Response of the Wolf sum in the CsCl structure

Take point charges qᵢe in a neutral periodic cell of volume V, and put k = e²/(4πε₀) and φ(r) = erfc(κr)/r. For conducting boundary conditions and any damping κ > 0, Ewald's energy per cell is

E/k = ½ Σᵢ Σⱼ′ qᵢqⱼφ(rᵢⱼ) − (κ/√π) Σᵢ qᵢ² + (2π/V) Σ′ |S(G)|² exp(−G²/4κ²)/G². (1)

Here i runs over the cell, j over all other ions, and the last sum over nonzero reciprocal lattice vectors; S(G) is the cell's charge structure factor.

A cutoff sphere of radius R about ion i holds a net charge ΔQᵢ, including qᵢ. Wolf's method places −ΔQᵢ on its surface, adding −½ Σᵢ qᵢΔQᵢφ(R), and drops the reciprocal sum. With j restricted to rᵢⱼ < R,

E_W/k = ½ Σᵢ Σⱼ′ qᵢqⱼ[φ(rᵢⱼ) − φ(R)] − [φ(R)/2 + κ/√π] Σᵢ qᵢ². (2)

Model CsCl by assumed charges ±e, with a = 4.123 Å (compiled value, Wikipedia) and neighbour distance d = √3a/2. The shells about a cation have these total charges Nₛ:

4r²/a²: 3, 4, 8, 11, 12, 16, 19, 20, 24
Nₛ: −8, +6, +12, −24, +8, +6, −24, +24, +24

The next lies at 27. Writing E = −kM/d per ion pair and Q = 1 + ΣNₛ, with sums inside R, (2) becomes

M_W = −d[ΣNₛφ(rₛ) − Qφ(R) − 2κ/√π]. (3)

Subtracting (1) gives M_W − M = δ + T. The truncation error T is d times the sum of Qφ(R) and all Nₛφ(rₛ) beyond R; it vanishes as R → ∞. The omitted reciprocal term δ remains. For G² = 4π²m/a², |S|² is 4 at odd m and zero otherwise, so

δ = (√3/π) Σ exp[−π²m/(κa)²]/m,

summed over vectors with odd m. The six with m = 1 give

δ₁ = (6√3/π) exp[−π²/(κa)²].

Question. At κa = 1.2 and R = 2.5a, Q = 25 and M_W = 1.76625, against M = 1.76267; δ = 0.00349 dominates T = 8.27 × 10⁻⁵. How does M_W respond to each change below?

(a) κa is raised to 1.5 at fixed a.
(b) R grows by 1%.
(c) a grows by 1% at fixed κ and R.
(d) The neutralising charge is removed.

Reasoning. (a) Stronger damping moves more of the energy into the omitted sum, whose terms are positive. The binding is overestimated further: ΔM_W ≈ Δδ₁ > 0.

The estimate ΔM_W ≈ Δδ₁ in (a) holds only where the omitted term dominates, as the plot of M_W − M, δ₁ and T against κa at R = 2.5a shows. Weak damping leaves mainly the truncation error T, which falls as δ₁ rises, so the total error is smallest near their crossing. Both κa = 1.2 and κa = 1.5 lie beyond this minimum, where the error follows δ₁ closely and grows with damping.

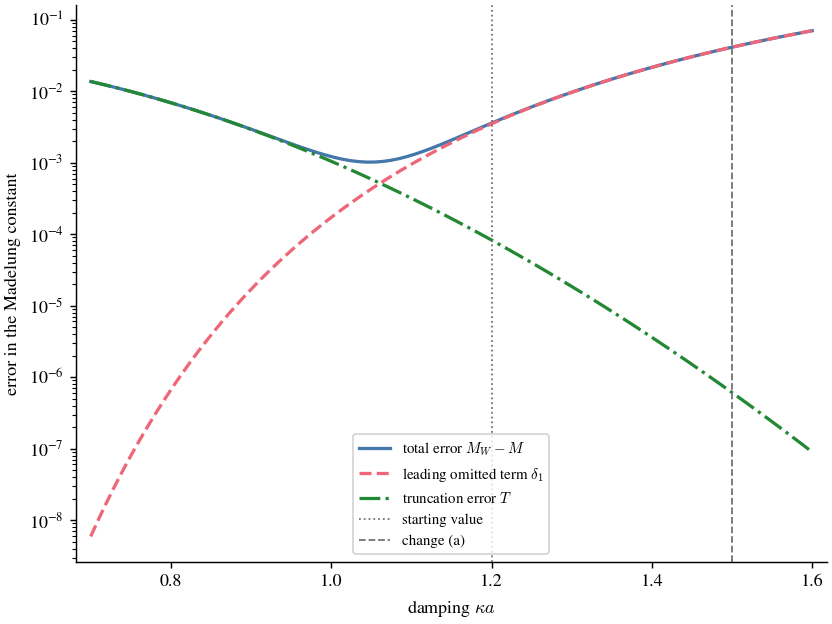

(b) No shell is crossed, so ΔM_W ≈ dQφ′(R)ΔR. Since Q > 0 and φ decreases, M_W falls.

(c) M_W depends on κa and R/a alone. Expansion raises κa and crosses no shell, so again ΔM_W ≈ Δδ₁ > 0.

(d) The cation loses its attraction to the charge −Q, and M_W falls by dQφ(R).

Calculation. Re-evaluating (3) gives the following changes ΔM_W.

Change | Predicted | Calculated
(a) | 0.0377 | 0.0376
(b) | −3.81 × 10⁻⁵ | −3.47 × 10⁻⁵
(c) | 5.05 × 10⁻⁴ | 5.27 × 10⁻⁴
(d) | −1.91 × 10⁻⁴ | −1.91 × 10⁻⁴

Damping keeps change (d) small. At κ = 0 the loss is dQ/R = 8.66, which turns M_W = 1.81 into −6.85, reversing the sign of the energy.

In (c), expansion costs the model 68.4 meV per pair by (2), against 70.4 meV by (1). This difference errs by 2.8%, although the energy itself errs by 0.20%. The amplification follows from the steepness of the omitted term: ∂ln δ₁/∂ln a = 2π²/(κa)² = 13.7.